Response of a barrier polish rate to particle size and other changes in pad-limited ploughing

THE QUESTION

A tantalum barrier is polished with a slurry of silica spheres of diameter d = 50 nm at a solids volume fraction φ = 0.01. The nominal pressure is P = 15 kPa, and the pad slides over the wafer at V = 1 m/s. The process is described by a model with three assumed parameters: a pad hardness Hp = 50 MPa, a hardness Hw = 2 GPa for the barrier surface, and a removal fraction k = 0.1, which is the share of each groove's volume that leaves the wafer. All rates and groove sizes below belong to this model and are not measured properties of tantalum or silica.

Predict the sign and size of the change in removal rate for each of the following changes. Each starts from the reference process above.

1. The diameter is tripled to 150 nm at the same volume fraction.
2. The single size is replaced by a blend of 50, 100 and 150 nm particles at the same total volume fraction.
3. The diameter is tripled at the same number of particles per unit volume.
4. The diameter is tripled at the same volume fraction, but the slurry layer from which the pad captures particles keeps its thickness.
5. The pressure is doubled.
6. The pad hardness is doubled.
7. The hardness of the barrier is halved throughout.
8. The hardness is halved in a thin surface film, and the metal below is unchanged. Does the rate then depend on the diameter?

PREMISES

(a) Abrasive. The particles are rigid spheres. A captured particle is held by the pad and slides over the wafer at speed V without rolling.

(b) Pad. The asperities of the pad touch the wafer over a fraction f of the nominal area. Within these contacts the pad yields and presses with the uniform pressure Hp, both on the wafer and on the upper half of each captured particle. The liquid carries no load. "Pad-limited" means that the yielding pad sets the force on a particle in this way.

(c) Wafer. The barrier is a rigid-plastic continuum, thick compared with the grooves. It resists a particle with the uniform normal pressure Hw and no shear traction. A sliding particle touches the wafer with the front half of its cap, because the groove lies open behind it.

(d) Removal. Each particle cuts its own groove in a locally flat surface. The fraction k of the groove volume is removed and the rest is pushed aside. This fraction is the same in all cases, and there is no other removal path.

(e) Capture. Unit area of pad contact captures the particles whose centres lie in a slurry layer of unit area and thickness h, at the bulk concentration. The captured particles form a single layer. Unless stated otherwise, h = d.

(f) Geometry. The groove depth δ is small compared with d.

FROM ONE GROOVE TO THE REMOVAL RATE

A uniform pressure on a curved surface gives a vertical force equal to the pressure times the projected area. The pad therefore loads one particle with

F = (π/4) d² Hp.   (1)

Let a be the half-width of the groove. The wafer supports the particle on a half disc of projected area πa²/2, so F = (π/2) a² Hw. Equating the two forces gives

a = d √ε, with ε = Hp/(2Hw).   (2)

At a sideways distance x from its lowest point, the surface of the sphere has risen by x²/d under premise (f). The local depth of the groove is δ − x²/d. It vanishes at x = a, so

δ = a²/d = ε d.   (3)

Integrating the local depth from x = −a to x = a gives the cross-section of the groove:

A = 2aδ − 2a³/(3d) = (4/3) aδ = (4/3) d² (δ/d)^(3/2).   (4)

With δ/d from equation (3),

A = (4/3) d² (Hp/(2Hw))^(3/2).   (5)

The ratio of the two hardnesses fixes the shape of the groove, and the diameter fixes its scale.

Next count the grooves. A sphere has the volume πd³/6, so the slurry holds c = 6φ/(πd³) particles per unit volume. By premise (e), the number captured per unit area of pad contact is

n = c h = 6φh/(πd³),   (6)

which is 6φ/(πd²) for h = d. Their projected discs cover a fraction

θ = n πd²/4 = (3/2) φ h/d   (7)

of the contact area. The pad presses with Hp on the covered and the uncovered parts alike. The coverage θ is therefore also the share of the load that the particles carry, and the load balance P = f Hp holds whatever the slurry contains:

f = P/Hp.   (8)

Unit nominal area holds f n working particles, and each sweeps out a volume A V per unit time. The thickness removed per unit time is

R = k f n A V.   (9)

Inserting equations (5), (6) and (8) gives

R = (2√2/π) k φ (h/d) P V Hp^(1/2)/Hw^(3/2).   (10)

For h = d the diameter drops out, because the factor d² in A cancels the factor 1/d² in n. What remains has the form of Preston's law:

R = K P V, with K = (2√2/π) k φ Hp^(1/2)/Hw^(3/2).   (11)

Equation (7) lets us write equation (10) in a second way:

R = (4√2/(3π)) k θ P V Hp^(1/2)/Hw^(3/2).   (12)

Diameter, volume fraction and capture thickness enter equation (12) through θ alone. To predict the effect of changing any of them, ask what happens to the coverage.

The cancellation does not depend on premise (f). For the full circular profile, the groove is a circular segment of area (d²/4)[arcsin s − s√(1 − s²)], where s = 2a/d = 2√ε must not exceed 1. This area is again d² times a function of ε. Expanded in ε, it equals equation (5) multiplied by 1 + (6/5)ε + …, a factor that contains no d. The numbers below use equation (5).

THE REFERENCE PROCESS

The assumed hardnesses give ε = 0.0125. Each particle carries F = 98.2 nN and cuts a groove of half-width 5.59 nm, depth δ₀ = 0.625 nm and cross-section 4.66 nm². The full circular segment is larger than this by 1.5 %.

The contact fraction is f = 3.00 × 10⁻⁴. Within the contacts there are n = 7.64 × 10⁸ particles per cm², with a coverage θ = 0.0150. Equation (11) gives K = 7.12 × 10⁻¹⁴ Pa⁻¹ and the reference rate

R₀ = 64.1 nm/min.

Premise (c) needs the barrier to yield under the force F. As a necessary condition, we require the mean pressure of a purely elastic contact to exceed Hw; otherwise an elastic surface would carry the load at a pressure below its hardness. For a rigid sphere at rest on an isotropic elastic half-space, Hertz's theory gives a contact radius aₑ with aₑ³ = 3Fd/(8E*), where E* is the plane-strain modulus of the half-space. With equation (1), the mean pressure is

pₑ = F/(πaₑ²) = Hp^(1/3) (4E*/(3π))^(2/3).   (13)

The diameter cancels here too, so one check serves for all sizes.

The compiled room-temperature constants of bcc tantalum listed by Blaschke are C₁₁ = 260.2 GPa, C₁₂ = 154.4 GPa and C₄₄ = 82.55 GPa. We treat the barrier as a randomly oriented polycrystal with these bulk constants and use the Reuss (uniform-stress) average. The bulk modulus B, shear modulus G and plane-strain modulus are then

B = (C₁₁ + 2C₁₂)/3 = 190 GPa,
G = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)] = 67.4 GPa,
E* = 4G(3B + G)/(3B + 4G) = 205 GPa.

Equation (13) gives pₑ = 7.23 GPa, which exceeds the assumed Hw. Solved for the pad hardness, the condition pₑ > Hw reads

Hp > Hw³ (3π/(4E*))² = 1.06 MPa.   (14)

CHANGE 1: LARGER PARTICLES AT THE SAME VOLUME FRACTION

Reasoning. Tripling d multiplies the force on a particle by 3². The groove becomes three times as wide and three times as deep, so its area grows by 3². The slurry holds 3³ times fewer particles per unit volume, but the pad draws them from a layer three times as thick, so n falls by 3². The two factors cancel, and the rate should not move.

Calculation. Equations (1), (3), (5), (6) and (9) give the following values, with an intermediate size added.

d (nm) | F (nN) | δ (nm) | A (nm²) | n (cm⁻²) | R (nm/min)
50 | 98.2 | 0.625 | 4.66 | 7.64 × 10⁸ | 64.1
100 | 393 | 1.25 | 18.6 | 1.91 × 10⁸ | 64.1
150 | 884 | 1.88 | 41.9 | 8.49 × 10⁷ | 64.1

The rate is the same in all three rows, while the groove depth grows in proportion to d. In this model a smaller particle gives shallower grooves at no cost in rate.

CHANGE 2: A BLEND OF SIZES

Reasoning. Apply premises (b) and (e) to each size separately: the pad wraps every particle, and each size is captured from a layer as thick as its own diameter. A size class of volume fraction φᵢ then adds (3/2)φᵢ to the coverage, whatever its diameter. The total coverage depends on the sum of the φᵢ, which is unchanged. The rate should again stay the same.

Calculation. Let the 50, 100 and 150 nm particles make up 50 %, 30 % and 20 % of the solids volume. Equation (9) gives contributions of 32.0, 19.2 and 12.8 nm/min. Their sum is 64.1 nm/min, equal to R₀.

Each class removes material in proportion to its share of the volume. The largest particles are 3.7 % of the captured particles by number, yet they account for 20 % of the removal and cut grooves 1.88 nm deep. A rate measurement on this model process would not reveal that they are present.

CHANGE 3: LARGER PARTICLES AT THE SAME NUMBER CONCENTRATION

Reasoning. With c fixed, the loss of particles that balanced the larger grooves in change 1 is absent. The capture layer is three times as thick, so n = c d triples, and each groove has 3² times the area. The rate should rise by 3³. This is the factor by which the solids volume fraction has grown.

Calculation. The reference slurry holds c = 1.53 × 10¹⁴ particles per cm³. At d = 150 nm this number corresponds to φ = 0.270. The captured density is n = 2.29 × 10⁹ cm⁻², and the coverage is θ = 0.405. That is below π/(2√3), the densest packing of equal discs, so a single layer can hold the particles. The rate is 1730 nm/min, or 27 times R₀.

By equation (11), the same gain would follow from raising φ to 0.270 with the original particles. The response is an effect of solids loading.

CHANGE 4: LARGER PARTICLES WITH A FIXED CAPTURE THICKNESS

Reasoning. Now h stays at 50 nm, so each unit of contact area collects the particles from the same volume of slurry as before. At fixed φ their number falls by 3³, while the groove area rises by 3². The rate should fall to one third.

Calculation. Equation (6) gives n = 2.83 × 10⁷ cm⁻², and the coverage drops to θ = 0.00500. The rate is 21.4 nm/min, or 0.333 times R₀.

More generally, if h varies as dᵐ at fixed φ, equation (10) makes R vary as d^(m − 1). The size cancels for m = 1. It is thus a joint consequence of the pad-limited force and of a capture thickness proportional to the diameter.

CHANGE 5: TWICE THE PRESSURE

Reasoning. Equation (1) does not contain P. The yielding pad carries extra load by enlarging its contact area, with the same force on each particle. Twice as many particles cut grooves of the same size, and the rate should double.

Calculation. At P = 30 kPa the contact fraction is f = 6.00 × 10⁻⁴. The values of n and A are those of the reference process, and the rate is 128 nm/min, or 2 times R₀. The groove depth remains 0.625 nm. By equations (3) and (11), doubling V or φ also doubles the rate and leaves the depth unchanged.

CHANGE 6: A PAD TWICE AS HARD

Reasoning. Two effects compete. The harder pad presses on each particle with twice the force, which doubles ε and multiplies the groove area by 2^(3/2). It also carries the load on half the contact area, which halves the number of working particles. The first effect is the stronger, and the rate should rise by 2^(3/2)/2 = √2.

Calculation. At Hp = 100 MPa, ε = 0.0250 and A = 13.2 nm², while f falls to 1.50 × 10⁻⁴. The rate is 90.6 nm/min, a gain of 41.4 %. The groove depth doubles to 1.25 nm.

Depth varies as Hp and rate as P Hp^(1/2), so the two can be set separately. A pad of half the reference hardness, run at √2 times the reference pressure (21.2 kPa), gives 64.1 nm/min. This equals R₀, with grooves 0.312 nm deep, half the reference depth.

CHANGE 7: A BARRIER HALF AS HARD

Reasoning. The pad and the slurry set F, f and n, and none of these changes. The particle sinks until its supporting area has doubled. The groove is then √2 times as wide and twice as deep, and no loss of particles offsets this. The rate should rise by 2^(3/2).

Calculation. At Hw = 1.0 GPa, ε = 0.0250 and A = 13.2 nm². The rate is 181 nm/min, or 2.83 times R₀.

The groove is the same as in change 6, because it depends on the ratio of the hardnesses. The rate is twice that of change 6, because the contact fraction has not been halved.

CHANGE 8: A THIN SOFT FILM

Let the slurry chemistry maintain a surface film with an assumed thickness t = 1 nm and an assumed hardness Hf = 1 GPa, half of Hw. We add three premises. The film re-forms between particle passes by converting an equal thickness of metal. Each point of the contact bears the hardness of the layer in which it lies. The fraction k is the same for both layers.

Reasoning. The film brings a fixed length into the problem, so grooves cut by particles of different size no longer have the same shape. A small particle stays within the film and meets the soft material of change 7. A large particle cuts through it and rests mostly on the metal. For a particle that reaches the metal, the rate should lie between R₀ and the rate of change 7, and it should fall as d grows.

Calculation. For δ > t, the particle touches metal out to a radius b, where δ − b²/d = t. Hence b² = d(δ − t), while a² = dδ as before. The force balance on the front half of the contact is

(π/4) d² Hp = (π/2)[Hw b² + Hf (a² − b²)] = (π/2) d [Hw (δ − t) + Hf t].

Solving for the depth gives

δ = ε d + Δ, with Δ = t (1 − Hf/Hw).   (15)

Here ε is still Hp/(2Hw). The film adds the same depth Δ = 0.500 nm to every groove that reaches the metal. The condition δ > t is met for diameters above

d* = 2Hf t/Hp = 40 nm,

which includes all three sizes. Equation (4) is a geometric result and still applies, and f and n are unchanged. Therefore

R/R₀ = [1 + Δ/(ε d)]^(3/2) for d > d*.   (16)

The local size exponent follows by differentiation:

d(ln R)/d(ln d) = −(3/2) Δ/(ε d + Δ).   (17)

d (nm) | δ (nm) | R (nm/min) | R/R₀ | size exponent
50 | 1.12 | 155 | 2.41 | −0.667
100 | 1.75 | 106 | 1.66 | −0.429
150 | 2.38 | 91.3 | 1.43 | −0.316

The film raises the rate at every size, and most for the smallest particles. Tripling the diameter, which had no effect in change 1, now lowers the rate by 41.0 %.

The cancellation returns at both ends of the size range. For d ≤ d* the groove lies within the film, so equation (11) applies with Hf in place of Hw and gives the rate of change 7 for every such diameter. For εd much larger than Δ, equation (16) tends to R = R₀.

A kink at d* = 40 nm, where the groove first reaches the metal, marks the start of the fall in the rate for a film of thickness t = 1 nm, plotted against diameter with h = d and the reference values of φ, P, V and Hp. Below the kink the curve lies on the flat line of the uniformly soft barrier, at 181 nm/min. Above it the curve descends toward the flat line of the bare metal, at R₀ = 64.1 nm/min.

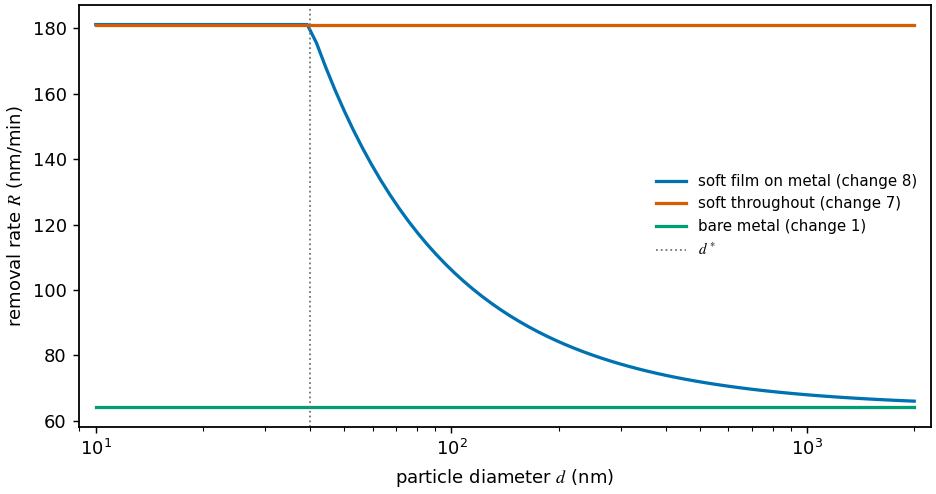

THE ANSWERS SIDE BY SIDE

Change | R/R₀ | δ/δ₀
1. Diameter tripled, same φ | 1 | 3
2. Blend, same total φ | 1 | up to 3
3. Diameter tripled, same c | 27 | 3
4. Diameter tripled, same φ and h | 0.333 | 3
5. Pressure doubled | 2 | 1
6. Pad hardness doubled | 1.41 | 2
7. Barrier hardness halved | 2.83 | 2
8. Soft film, same diameter | 2.41 | 1.80

These answers hold under premises (a) to (f), with the additions stated in changes 2, 4 and 8. The premises require a contact fraction below 1, a coverage that fits in one layer, a shallow groove and a pad hard enough to satisfy condition (14). Among the cases treated, the largest contact fraction is 8.49 × 10⁻⁴ and the largest coverage is 0.405. The softest pad, at 25 MPa, satisfies condition (14) for the bare metal. The largest ratio δ/d is 0.0250, reached in changes 6 and 7, where the full circular segment exceeds equation (5) by 3.2 %.